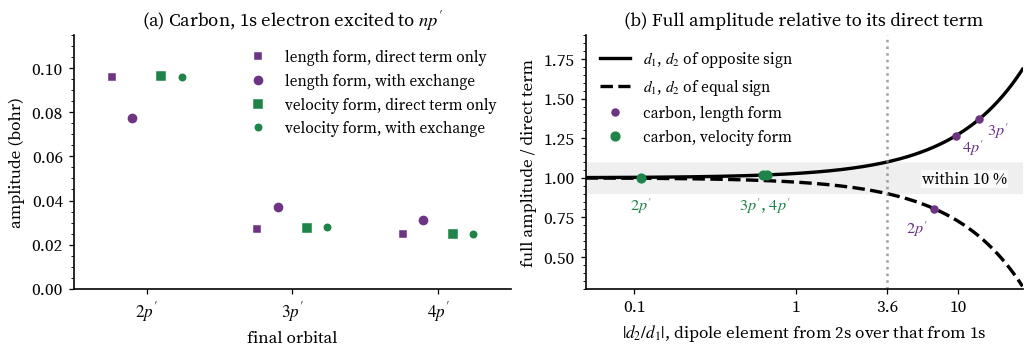

**The claim:** "When a carbon 1s electron is excited, its old orbital overlaps the relaxed 2s′ orbital by only 0.027. Exchange can therefore be dropped from the absorption amplitude."

**The limit:** follow the two black curves in panel (b) to the dotted line, where they leave the grey band. To the left of it, dropping exchange changes the amplitude by less than 10% of the direct term. To the right, a small overlap is no longer enough.

Two routes lead to the same final state. In the direct one, 1s goes to $np'$ and 2s settles into 2s′. In the exchange one, 2s goes to $np'$ and 1s ends in 2s′. With dipole elements $d_1$ (from 1s) and $d_2$ (from 2s), and overlaps $s_1=\langle 2s'|1s\rangle=0.027$ and $s_2=\langle 2s'|2s\rangle=0.98$,

$$\frac{\text{full amplitude}}{\text{direct term}}=1-\frac{s_1}{s_2}\,\frac{d_2}{d_1}.$$

The small overlap is multiplied by a ratio that can be large. The direct term alone is good to 10% when

$$\left|\frac{d_2}{d_1}\right|<0.1\,\frac{s_2}{s_1}\approx 3.6.$$

Intensity goes as the amplitude squared, so 10% accuracy there needs a ratio below about 1.8.

Now see on which side of the dotted line each colour falls. In the length form, where the operator is the coordinate $z$, 2s and $np'$ share the outer atom, where $z$ is large, while 1s confines $d_1$ to small distances. In the velocity form, which uses a derivative instead, the same orbitals give ratios below 1, and the direct term alone is good to 2% for all three final states.

The purple points also lie on different curves: exchange lowers the $2p'$ amplitude and raises the other two. Such errors don't cancel when two lines are compared. From the purple squares in panel (a), the $3p'$ to $2p'$ intensity ratio, apart from the photon-energy factor, is $(0.027/0.096)^2\approx0.08$. Repeat the sum with the purple circles and it comes out almost three times as large.

That larger ratio isn't necessarily the better one. Exact states of a single Hamiltonian with a local potential would give equal amplitudes in both forms. Here the orbitals come from two separate mean-field potentials, without and with the core hole, and the purple and green circles disagree. The atom also sits in a hard-walled sphere, which strongly affects $4p'$.

So the rule for this carbon model is to check $|d_2/d_1|$ in the form you are using: below 3.6, the direct term gives the amplitude to 10%.